\section*{Exponential screening of charge coupling along a dot chain}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Islands $n=1,\dots,M$ lie in a row. Leads sit at $n=0$ and $n=M+1$, at fixed potentials $V_0$ and $V_{M+1}$.
\item Each neighbouring pair, end leads included, is joined by a tunnel junction of capacitance $C_m>0$. The chain has $M+1$ junctions.
\item Island $n$ has its own gate at fixed potential $U_n$, with capacitance $C_g>0$. The model has no other capacitances.
\item The total capacitance of an island is
\begin{equation}
C=C_g+2C_m ,\qquad\text{so}\qquad C>2C_m .
\label{eq:total}
\end{equation}
\item Island $n$ holds $N_n$ excess electrons and the charge $Q_n=-eN_n$, with $e>0$.
\item The energy is electrostatic. Level spacing and pairing terms are set to zero; the second condition is the normal-state premise.
\item The interaction $W_{ij}$ is the mixed second difference of the free energy when one electron is added to $i$ and one to $j$. For $i\neq j$ it is the coupling energy of the pair, counted once.
\end{itemize}

Claim, for a long chain and islands far from both ends:
\begin{equation}
W_{ij}=\frac{e^2\,q^{|i-j|}}{\sqrt{C^2-4C_m^2}},\qquad
q=\frac{C-\sqrt{C^2-4C_m^2}}{2C_m}.
\label{eq:claim}
\end{equation}

\subsection*{2. From charges to potentials}

The charge on island $n$ is the sum of the charges on its three capacitor plates:
\begin{equation}
Q_n=C_g(\phi_n-U_n)+C_m(\phi_n-\phi_{n-1})+C_m(\phi_n-\phi_{n+1}),
\end{equation}
with $\phi_0=V_0$ and $\phi_{M+1}=V_{M+1}$. Collect the island potentials on the left and the fixed potentials on the right:
\begin{equation}
A\phi=Q+P,\qquad
P_n=C_gU_n+C_m\left(V_0\,\delta_{n,1}+V_{M+1}\,\delta_{n,M}\right).
\label{eq:linear}
\end{equation}
The matrix $A$ has $C$ on the diagonal, $-C_m$ on the two neighbouring diagonals, and zeros elsewhere.

$A$ is invertible, because for every real vector $x\neq0$
\begin{equation}
x^{T}Ax=C_g\sum_{n=1}^{M}x_n^2+C_m\left[x_1^2+x_M^2+\sum_{n=1}^{M-1}(x_n-x_{n+1})^2\right]>0 .
\end{equation}
Write $G=A^{-1}$. Since $A$ is symmetric, so is $G$, and
\begin{equation}
\phi=G(Q+P).
\label{eq:phi}
\end{equation}

\subsection*{3. From potentials to the interaction}

Let $E$ be the energy stored in the capacitors. A capacitor $c$ between conductors $a$ and $b$ carries $c(V_a-V_b)$ on side $a$, and its energy changes by $(V_a-V_b)\,d[c(V_a-V_b)]$. Summing over capacitors and regrouping by conductor gives
\begin{equation}
dE=\sum_n\phi_n\,dQ_n+\sum_sV_s\,dq_s ,
\end{equation}
where $s$ runs over gates and leads and $q_s$ is the plate charge of electrode $s$. The sources at fixed $V_s$ supply the second sum. Subtract their work by defining
\begin{equation}
F=E-\sum_sV_sq_s,\qquad dF=\sum_n\phi_n\,dQ_n\quad(V_s\text{ fixed}).
\end{equation}
Insert (\ref{eq:phi}) and integrate along the straight path $tQ$, $0\le t\le1$:
\begin{equation}
F(Q)-F(0)=\int_0^1Q^{T}G\,(tQ+P)\,dt=\tfrac12Q^{T}GQ+Q^{T}GP .
\end{equation}
With $Q=-eN$,
\begin{equation}
F=F(0)-e\,N^{T}GP+\frac{e^2}{2}N^{T}GN .
\label{eq:free}
\end{equation}
An electron drawn from a lead at potential $V$ adds a further $eV$. This term is linear in the number of electrons transferred.

Let $u_i$ be the unit vector of island $i$. The interaction is
\begin{equation}
W_{ij}=F(N+u_i+u_j)-F(N+u_i)-F(N+u_j)+F(N).
\end{equation}
Constant and linear terms cancel in this combination. The quadratic term leaves $\tfrac{e^2}{2}(u_i^TGu_j+u_j^TGu_i)$, and the symmetry of $G$ gives
\begin{equation}
W_{ij}=e^2G_{ij}.
\label{eq:WG}
\end{equation}
For $i=j$ the same expression is the second difference $F(N+2u_i)-2F(N+u_i)+F(N)$, the addition energy of the island. The self-energy term in (\ref{eq:free}) is half of it, $e^2G_{ii}/2$ for $N_i=1$.

The task is now to invert $A$.

\subsection*{4. Decay factor}

Fix the column $j$ and write $g_n=G_{nj}$. The equation $AG=1$ reads
\begin{equation}
-C_m g_{n-1}+C g_n-C_m g_{n+1}=\delta_{nj},\qquad g_0=g_{M+1}=0 .
\label{eq:rec}
\end{equation}
The end conditions reproduce the first and last rows of $A$, which have one neighbour entry each.

Away from $n=j$ try $g_n=z^n$:
\begin{equation}
C_mz^2-Cz+C_m=0,\qquad
z_\pm=\frac{C\pm\sqrt{C^2-4C_m^2}}{2C_m}.
\label{eq:roots}
\end{equation}
By (\ref{eq:total}) the roots are real, distinct and positive. Their product is 1, so the smaller root $q=z_-$ obeys $0<q<1$ and the larger is $1/q$. Set $q=e^{-\kappa}$ with $\kappa>0$. The sum and the difference of the roots give
\begin{equation}
2C_m\cosh\kappa=C,\qquad
2C_m\sinh\kappa=\sqrt{C^2-4C_m^2}.
\label{eq:kappa}
\end{equation}

\subsection*{5. Inverse for a finite chain}

Every solution of the homogeneous recurrence is a combination of $e^{\kappa n}$ and $e^{-\kappa n}$. The combination that vanishes at $n=0$ is proportional to $\sinh n\kappa$. The one that vanishes at $n=M+1$ is proportional to $\sinh(M+1-n)\kappa$. Put $m=M+1-j$. Matching the two branches at $n=j$ gives
\begin{equation}
g_n=\begin{cases}
K\sinh(n\kappa)\,\sinh(m\kappa), & n\le j,\\
K\sinh(j\kappa)\,\sinh((M+1-n)\kappa), & n\ge j.
\end{cases}
\end{equation}
The constant $K$ follows from (\ref{eq:rec}) at $n=j$. With $C=2C_m\cosh\kappa$,
\begin{equation}
KC_m\left[2\cosh\kappa\,\sinh j\kappa\,\sinh m\kappa-\sinh(j-1)\kappa\,\sinh m\kappa-\sinh j\kappa\,\sinh(m-1)\kappa\right]=1 .
\end{equation}
Expand $\sinh(j-1)\kappa=\sinh j\kappa\cosh\kappa-\cosh j\kappa\sinh\kappa$, and likewise for $m$. The terms in $\cosh\kappa$ cancel, and the bracket becomes
\begin{equation}
\sinh\kappa\left(\cosh j\kappa\,\sinh m\kappa+\sinh j\kappa\,\cosh m\kappa\right)=\sinh\kappa\,\sinh(M+1)\kappa ,
\end{equation}
since $j+m=M+1$. Hence, for $i\le j$,
\begin{equation}
G_{ij}=\frac{\sinh(i\kappa)\,\sinh((M+1-j)\kappa)}{C_m\,\sinh\kappa\,\sinh((M+1)\kappa)} .
\label{eq:finite}
\end{equation}
For $i>j$ exchange the indices, by the symmetry of $G$.

\subsection*{6. Long-chain limit}

Use $\sinh a\kappa=\tfrac12q^{-a}(1-q^{2a})$ for the three factors in (\ref{eq:finite}) that contain $i$, $j$ or $M$. The powers of $q$ combine to $q^{-i-(M+1-j)+(M+1)}=q^{j-i}$. With (\ref{eq:kappa}),
\begin{equation}
G_{ij}=\frac{q^{j-i}}{\sqrt{C^2-4C_m^2}}\,B_{ij},\qquad
B_{ij}=\frac{(1-q^{2i})(1-q^{2(M+1-j)})}{1-q^{2(M+1)}}\qquad(i\le j).
\label{eq:B}
\end{equation}
The factor $B_{ij}$ holds the whole effect of the ends. It has simple bounds:
\begin{equation}
1-q^{2i}-q^{2(M+1-j)}<B_{ij}<1 .
\label{eq:bounds}
\end{equation}
\begin{itemize}
\item Upper bound: $i<M+1$ gives $1-q^{2i}<1-q^{2(M+1)}$, so $B_{ij}<1-q^{2(M+1-j)}<1$.
\item Lower bound: the denominator is below 1, so $B_{ij}$ exceeds its numerator. The numerator exceeds $1-q^{2i}-q^{2(M+1-j)}$ by the positive product $q^{2i}q^{2(M+1-j)}$.
\end{itemize}
Let $i\to\infty$ and $M+1-j\to\infty$ at fixed $j-i$. Both bounds tend to 1, so $B_{ij}\to1$. With (\ref{eq:WG}) and the symmetry of $G$ this proves (\ref{eq:claim}).

\textbf{Check by substitution.} Put $g_n=q^{|n-j|}/\sqrt{C^2-4C_m^2}$ into the recurrence of the infinite chain. For $n\ne j$ the left side is proportional to $C-C_m(q+1/q)=0$. For $n=j$ it is
\begin{equation}
\frac{C-2C_mq}{\sqrt{C^2-4C_m^2}}=1 ,
\end{equation}
because $2C_mq=C-\sqrt{C^2-4C_m^2}$.

\subsection*{7. Consequences}

\textbf{Screening length.} The coupling falls as $e^{-|i-j|/\lambda}$ with $\lambda=1/\kappa$, counted in islands. From $2\sinh^2(\kappa/2)=\cosh\kappa-1=C_g/(2C_m)$,
\begin{equation}
\lambda=\left[2\,\mathrm{arsinh}\left(\tfrac12\sqrt{C_g/C_m}\right)\right]^{-1}.
\label{eq:lambda}
\end{equation}
The length depends on the capacitances through the ratio $C_g/C_m$ alone. For $C_g/C_m\to0$ it approaches $\sqrt{C_m/C_g}$.

The screening length $\lambda$ of the long chain is plotted against $C_g/C_m$ on logarithmic axes, together with its limiting form $\sqrt{C_m/C_g}$. The two curves merge at small ratios. Toward large ratios $\lambda$ falls more slowly than the limiting form, which then underestimates the range of the coupling.

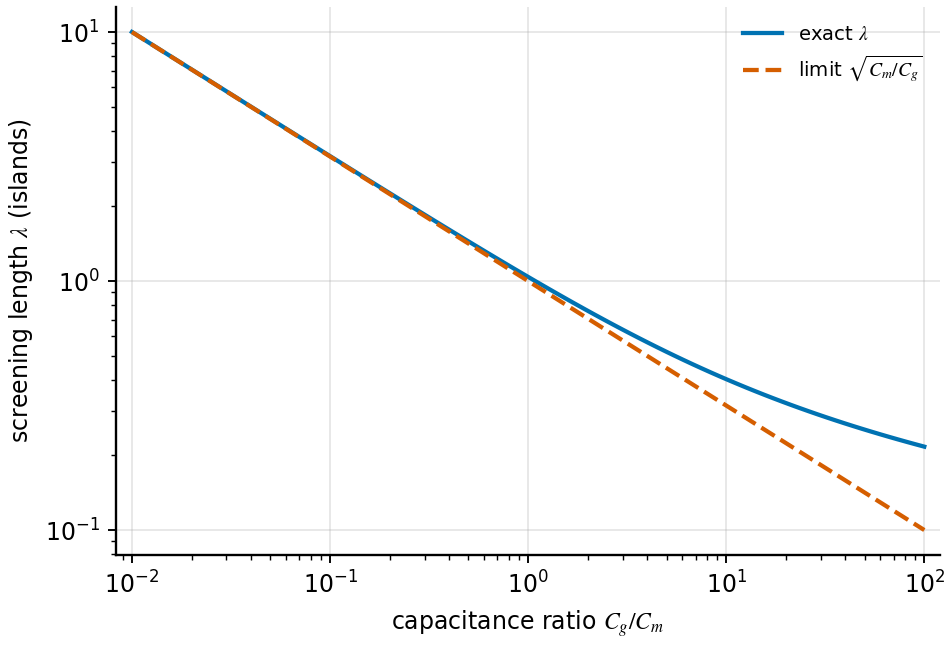

\textbf{Weak coupling.} Multiplying numerator and denominator of $q$ by $C+\sqrt{C^2-4C_m^2}$ gives
\begin{equation}
q=\frac{2C_m}{C+\sqrt{C^2-4C_m^2}} .
\end{equation}
For $C_m/C\to0$ this approaches $C_m/C$, and the interaction at distance $r$ approaches $e^2C_m^r/C^{r+1}$: one factor $C_m/C$ per junction crossed.

\textbf{Sum rule.} In the infinite chain the geometric series gives
\begin{equation}
\sum_jG_{ij}=\frac{1}{\sqrt{C^2-4C_m^2}}\,\frac{1+q}{1-q}=\frac1{C_g}.
\label{eq:sum}
\end{equation}
The last step uses $\sqrt{C^2-4C_m^2}=C_m(1-q^2)/q$ and $C_g=C-2C_m=C_m(1-q)^2/q$. Adding equal charges to all islands therefore shifts all potentials equally and leaves the junction charges unchanged.

\textbf{Moving one electron.} Let one electron sit on $i$ and let a second move from $j>i$ to $j+1$. In the long chain the interaction part of the energy changes by
\begin{equation}
W_{i,j+1}-W_{ij}=-(1-q)\,W_{ij}.
\end{equation}

\textbf{Gate compensation.} In (\ref{eq:phi}) the charge $Q_j$ and the gate term $C_gU_j$ enter through their sum. Adding one electron to island $j$ and raising $U_j$ by $e/C_g$ leaves this sum unchanged. One gate step thus restores the potentials of all islands, for finite chains too.

\subsection*{8. Illustration: a multi-junction pump}

Take a model pump with nine normal-state aluminium islands and ten junctions. The assumed capacitances are $C_m=$ 0.1 fF per junction and $C_g=$ 0.05 fF per gate. The results below are those of the model.

\textbf{Chain parameters.} From (\ref{eq:total}), $C=$ 0.250 fF. Then $\sqrt{C^2-4C_m^2}=$ 0.150 fF, $q=$ 0.500, and $\lambda=$ 1.44 islands.

\textbf{Interactions.} One electron sits on the central island, $i=5$, and a second is added at $j=5+r$. The long-chain value is (\ref{eq:claim}). The nine-island value multiplies it by $B_{5,5+r}$ from (\ref{eq:B}) with $M=9$. The row $r=0$ is the addition energy.

\begin{center}
\begin{tabular}{cccc}
$r$ & long chain (meV) & nine islands (meV) & $B_{5,5+r}$ \\
\hline
0 & 1.068 & 1.066 & 0.9980 \\
1 & 0.5341 & 0.5315 & 0.9951 \\
2 & 0.2670 & 0.2626 & 0.9834 \\
3 & 0.1335 & 0.1250 & 0.9366 \\
4 & 0.06676 & 0.05002 & 0.7493 \\
\end{tabular}
\end{center}

The last column falls toward the right-hand lead, whose fixed potential adds to the screening.

\textbf{Pump step.} When the second electron moves from island 6 to island 7, the interaction part of the energy falls by 0.269 meV in the nine-island chain. The long-chain formula gives 0.267 meV.

\textbf{Gate step.} The potential shift caused by one added electron is cancelled on all nine islands by raising the gate of its own island by $e/C_g=$ 3.20 mV.